Screening of a charged sheet in n-type Ge: limits and scaling

1. Set up the problem

A slab 0 ≤ x ≤ d has permittivity ε, fully ionised donors of density N and mobile electrons of density n = N exp(eφ/kT). Holes are left out. A uniformly smeared sheet of charge σ > 0 per area lies at x = s. The potential φ is measured from the neutral interior, and e > 0.

For e|φ| ≪ kT the donor and electron charge e(N − n) becomes −e²Nφ/(kT), so Poisson's equation reads

−(εφ')' + (ε/λ²)φ = σ δ(x − s),  λ² = εkT/(e²N).

Pause: which combination of σ, ε and λ is a voltage?

It is σλ/ε. Hence φ = (σλ/ε) F(x/λ, s/λ, d/λ), and slab thickness enters through η = d/λ.

2. Build the Green's function

Take −(pG')' + qG = δ(x − s) with p > 0 continuously differentiable, q real and continuous, and one real homogeneous condition at each end. Let the nonzero solutions u1 and u2 of the homogeneous equation meet the left and right conditions, and let W = u1u2' − u1'u2. Then

(pW)' = u1(pu2')' − u2(pu1')' = u1qu2 − u2qu1 = 0,

so pW is constant. With x< and x> the smaller and larger of x and s,

G(x,s) = −u1(x<) u2(x>)/(pW).

This G is continuous, and its slope jumps by −W/(pW) = −1/p at s, as the delta function demands.

Predict: what happens if pW = 0?

Then u1 and u2 are proportional, and u = u1 meets both conditions. Multiplying the equation for G by u and integrating by parts gives 0 = u(s), which fails wherever u(s) ≠ 0. So G exists for every interior s if and only if pW ≠ 0.

3. Thickness, with grounded faces

For φ(0) = φ(d) = 0 choose u1 = λ sinh(x/λ) and u2 = λ sinh((d − x)/λ). Then pW = −ελ sinh η, and φ = σG gives

φ(x) = (σλ/ε) sinh(x</λ) sinh((d − x>)/λ)/sinh η.

At a sheet in the midplane, s = d/2, this becomes

φ(s) = (σλ/2ε) tanh(η/2).

Predict both limits before reading on.

Thin, η ≪ 1: φ(s) ≈ (σd/4ε)(1 − η²/12).
Wide, η ≫ 1: φ(s) ≈ (σλ/2ε)(1 − 2e^(−η)).

The leading forms meet at η = 2, that is d = 2λ. Since η² = e²Nd²/(εkT), the same crossover in the other parameters is e²Nd² = 4εkT. Low N, high T or high ε leads to the thin form, where φ(s) scales as σd/ε. The opposite limits lead to the wide form, which scales as σ√(kT/(εN)).

4. Thickness, with field-free faces

Now set φ'(0) = φ'(d) = 0, with u1 = cosh(x/λ) and u2 = cosh((d − x)/λ).

Predict: does the limit N → 0 still exist?

Here pW = −(ε/λ) sinh η, which tends to 0 as λ → ∞ while u1 and u2 both tend to 1. The Green's function is lost. At the midplane

φ(s) = (σλ/2ε) coth(η/2).

Thin: φ(s) ≈ (σλ²/εd)(1 + η²/12), whose leading part σkT/(e²Nd) contains no ε.
Wide: φ(s) ≈ (σλ/2ε)(1 + 2e^(−η)).

The leading forms again meet at η = 2.

The midplane sheet potential φ(s), in units of σλ/2ε, is plotted against η = d/λ for both kinds of faces, together with the leading thin and wide forms; σ, ε and λ are held fixed. As the slab gets thicker, the grounded curve rises and the field-free curve falls towards the same wide limit. Both thin forms cross that limit at η = 2, where the full curves bend smoothly from one form to the other.

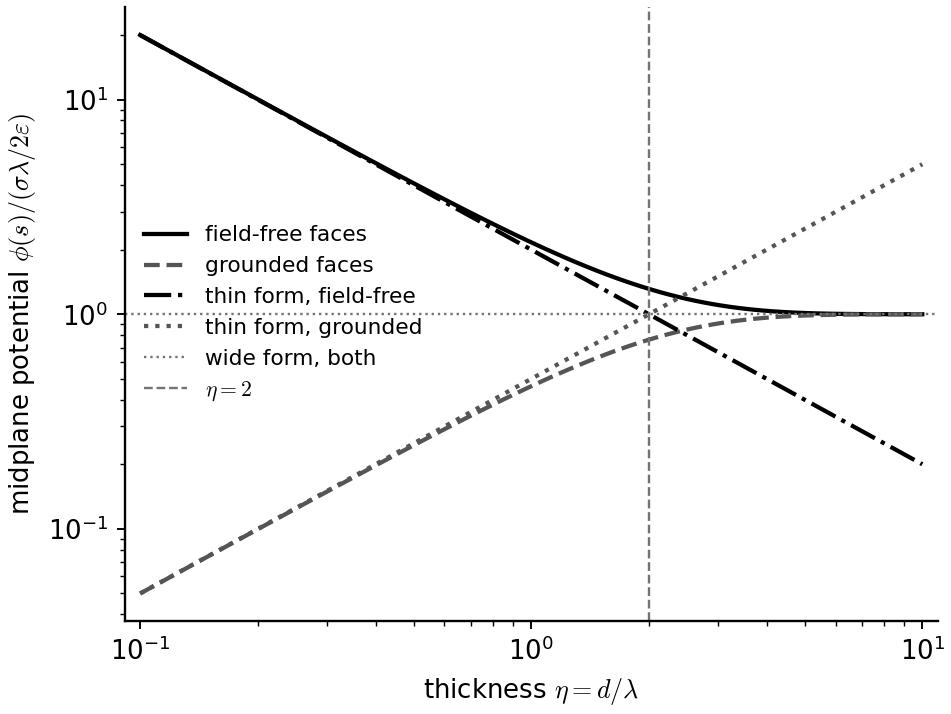

5. Position

Let d → ∞ with a grounded face at x = 0. The sheet potential is

φ(s) = (σλ/2ε)(1 − e^(−2s/λ)).

Near the face, φ(s) ≈ (σs/ε)(1 − s/λ). Far from it, φ(s) tends to σλ/2ε with relative correction −e^(−2s/λ). The leading forms meet at s = λ/2.

With both faces far away, φ falls as e^(−r/λ) at distance r from the sheet. For r ≪ λ the factor is 1 − r/λ, and this line reaches zero at r = λ.

6. Sheet charge

The linear equation makes φ proportional to σ. To find the first correction, keep the exponential, with both faces far away. For y = eφ/kT, λ²y'' = e^y − 1. Multiply by y' and integrate from the neutral interior: λ²y'²/2 = e^y − 1 − y. By symmetry each side carries half the field jump, so the sheet value y₀ obeys

Σ² = 2(e^y₀ − 1 − y₀),  Σ = σ/(2eNλ).

Small Σ: y₀ ≈ Σ(1 − Σ/6).
Large Σ: y₀ ≈ ℓ + 2(1 + ℓ)/Σ², with ℓ = ln(Σ²/2).

The scale separating the two expansions is Σ = 1, or σ/e = 2Nλ.

7. Numbers for Ge

Take T = 300 K, N = 10¹⁵ cm⁻³ and σ/e = 10⁹ cm⁻². The static dielectric constant is 16.2 (compiled value, Ioffe Institute). The model gives λ = 152 nm, so the thickness crossover is d = 304 nm.

Midplane sheet potentials from the tanh and coth formulas:

d = 100 nm (η = 0.657): grounded 0.270 mV, field-free 2.68 mV.
d = 1000 nm (η = 6.57): grounded 0.847 mV, field-free 0.852 mV.

For the thinner slab the corrected thin forms give 0.269 mV and 2.68 mV. At this thickness the crossover doping is 9.26 × 10¹⁵ cm⁻³.

Check the premise: the largest eφ/kT among these four cases is 0.104. For distant faces Σ = 0.0329, and the first nonlinear correction lowers the sheet potential by 0.55 %. The charge crossover Σ = 1 lies at σ/e = 3.04 × 10¹⁰ cm⁻².